## Appendix: Gel point of a methylsilanetriol layer on titanium dioxide

### Model and conventions

Methylsilanetriol, $\mathrm{CH_3Si(OH)_3}$, carries three groups that can condense. In the model layer each group is in one of three states:

- linked to another silane through a siloxane bridge Si–O–Si, with probability $p$;
- bonded to the titanium dioxide through Si–O–Ti, with probability $s$;
- unreacted, with probability $1-p-s$.

All three groups of every silane count in the denominator of $p$, but a group bonded to the substrate does not count as linked. The states of different groups are independent, except that a siloxane bridge joins two linked groups. The number of silanes is unbounded and the clusters contain no loops.

A cluster is a set of silanes joined by siloxane bridges. Two silanes that are merely bonded to the same substrate do not belong to one cluster on that account. Cluster size $n$ is counted in silanes. With $N_n$ clusters of size $n$, the weight-average size is

$$
S=\frac{\sum_n n^2N_n}{\sum_n nN_n}.
$$

A silane picked at random lies in a cluster of size $n$ with probability $nN_n/\sum_m mN_m$. Hence $S$ is the mean size of the cluster that contains a randomly picked silane. The gel point is the smallest $p$ at which $S$ diverges.

### An attempt that is wrong

**The following derivation is wrong, and so is its result.**

Start from a randomly picked silane. Its three groups lead on average to $3p$ neighbours. Each silane reached has functionality 3, so it leads on average to $3p$ further silanes. The generations therefore contain $1,\ 3p,\ (3p)^2,\ldots$ silanes, and their sum is

$$
S_{\text{wrong}}=1+3p+(3p)^2+\cdots=\frac{1}{1-3p}.
$$

The sum diverges when $3p=1$, which puts the gel point at $p=1/3$. **This is the wrong answer.**

### The symptom

The argument can be applied to a silane with a single condensable group. Replacing 3 by 1 gives

$$
1+p+p^2+\cdots=\frac{1}{1-p}.
$$

At $p=0.8$ this is a mean cluster size of 5. But two such silanes that have linked have no group left, so no cluster is larger than a dimer. A picked silane is alone with probability $1-p$ and in a dimer with probability $p$. Its mean cluster size is

$$
(1-p)\cdot 1+p\cdot 2=1+p,
$$

or 1.80 at the same $p$. The attempt has produced a mean that exceeds the largest possible size.

### The faulty line

The faulty line is: "Each silane reached has functionality 3, so it leads on average to $3p$ further silanes."

A silane is reached through one of its own groups. That group is already occupied by the bridge to the previous generation. Following it leads back to a silane that has been counted. Two groups remain, and they lead on average to $2p$ new silanes. The factor 3 belongs to the starting silane, which was picked without following a bridge.

### The mended derivation

Let $B$ be the mean number of silanes found by crossing one bridge: the silane at its far end and everything beyond it. The far silane contributes 1. Each of its two remaining groups is linked with probability $p$ and then opens a branch with the same mean $B$. Thus

$$
B=1+2pB,\qquad B=\frac{1}{1-2p}\qquad (p<1/2).
$$

The starting silane contributes 1 and has three groups, so

$$
S=1+3pB=1+\frac{3p}{1-2p}=\frac{1+p}{1-2p}\qquad (p<1/2).
$$

Written by generations, the same mean is

$$
S=1+3p\sum_{k=0}^{\infty}(2p)^k .
$$

The series converges for $2p<1$ and diverges for $2p\ge 1$. The gel point is therefore

$$
p_c=\frac12 .
$$

For functionality $f$ the same steps give $B=1+(f-1)pB$ and

$$
S_f=1+fpB=\frac{1+p}{1-(f-1)p}.
$$

At $f=1$ this is $1+p$, the dimer result, so the symptom has gone.

A second check uses the Stockmayer distribution for loop-free trifunctional units. The fraction of silanes that lie in clusters of size $n$ is

$$
w_n=\frac{3\,(2n)!}{(n-1)!\,(n+2)!}\,p^{\,n-1}(1-p)^{n+2}.
$$

At $p=0.2$ the numerical sum of $n\,w_n$ is 2, and the closed formula for $S$ gives 2.

### Size of the error

Below $p=1/3$ both expressions are finite, and their difference is

$$
S_{\text{wrong}}-S=\frac{3p^2}{(1-3p)(1-2p)}.
$$

It is positive for $0<p<1/3$, so the attempt overestimates the cluster size there. The lowest-order term, $3p^2$, comes from the second generation: the attempt counts $9p^2$ silanes in it instead of $6p^2$.

At $p=1/3$ the attempt announces a gel, while the correct average is

$$
S=\frac{4/3}{1/3}=4
$$

silanes. The predicted gel point is too low by $1/6$ in $p$, which is one third of the correct value.

The wrong curve falls to zero at $p=1/3$, while the mended one stays above it and reaches zero only at $p=1/2$. Plotted against $p$ is the reciprocal of the mean cluster size, $1/S_{\text{wrong}}$ or $1/S$, for silanes with three groups; it is set to zero where the mean diverges.

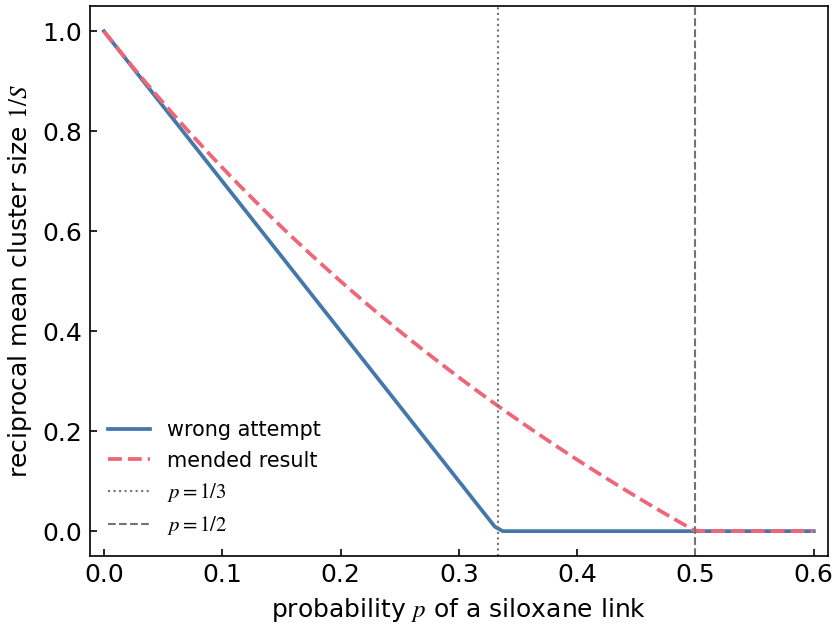

For a layer close to the gel point, take $p=0.48$. With $\varepsilon=1/2-p$ the mended result becomes

$$
S=\frac{3}{4\varepsilon}-\frac12 ,
$$

which gives 37 silanes. The layer is still below its gel point, although the attempt places it beyond.

| $p$ | $S_{\text{wrong}}$ | $S$ |
|---|---:|---:|
| 0.2 | 2.50 | 2 |
| 0.3 | 10 | 3.25 |
| 1/3 | diverges | 4 |
| 0.48 | diverges | 37 |

The error can also be stated as a density of bridges. Each bridge uses two groups, so a layer with $\Gamma$ silanes per area has $3\Gamma p/2$ bridges per area. For an assumed $\Gamma=4$ nm$^{-2}$, the values in this model layer are:

- wrong gel point: 2 nm$^{-2}$;
- chosen state: 2.88 nm$^{-2}$;
- correct gel point: 3 nm$^{-2}$.

The substrate bonds need separate bookkeeping. With an assumed $s=0.1$, the fraction of all groups that have reacted in the chosen state is $p+s=0.580$. This exceeds $1/2$, yet the layer has not gelled, because $p$ itself is below $1/2$. At this $s$ the gel point lies at a reacted fraction of $1/2+s=0.600$. Since $p+s\le 1$, a layer with $s>1/2$ has $p<1/2$ and cannot reach the gel point within this model.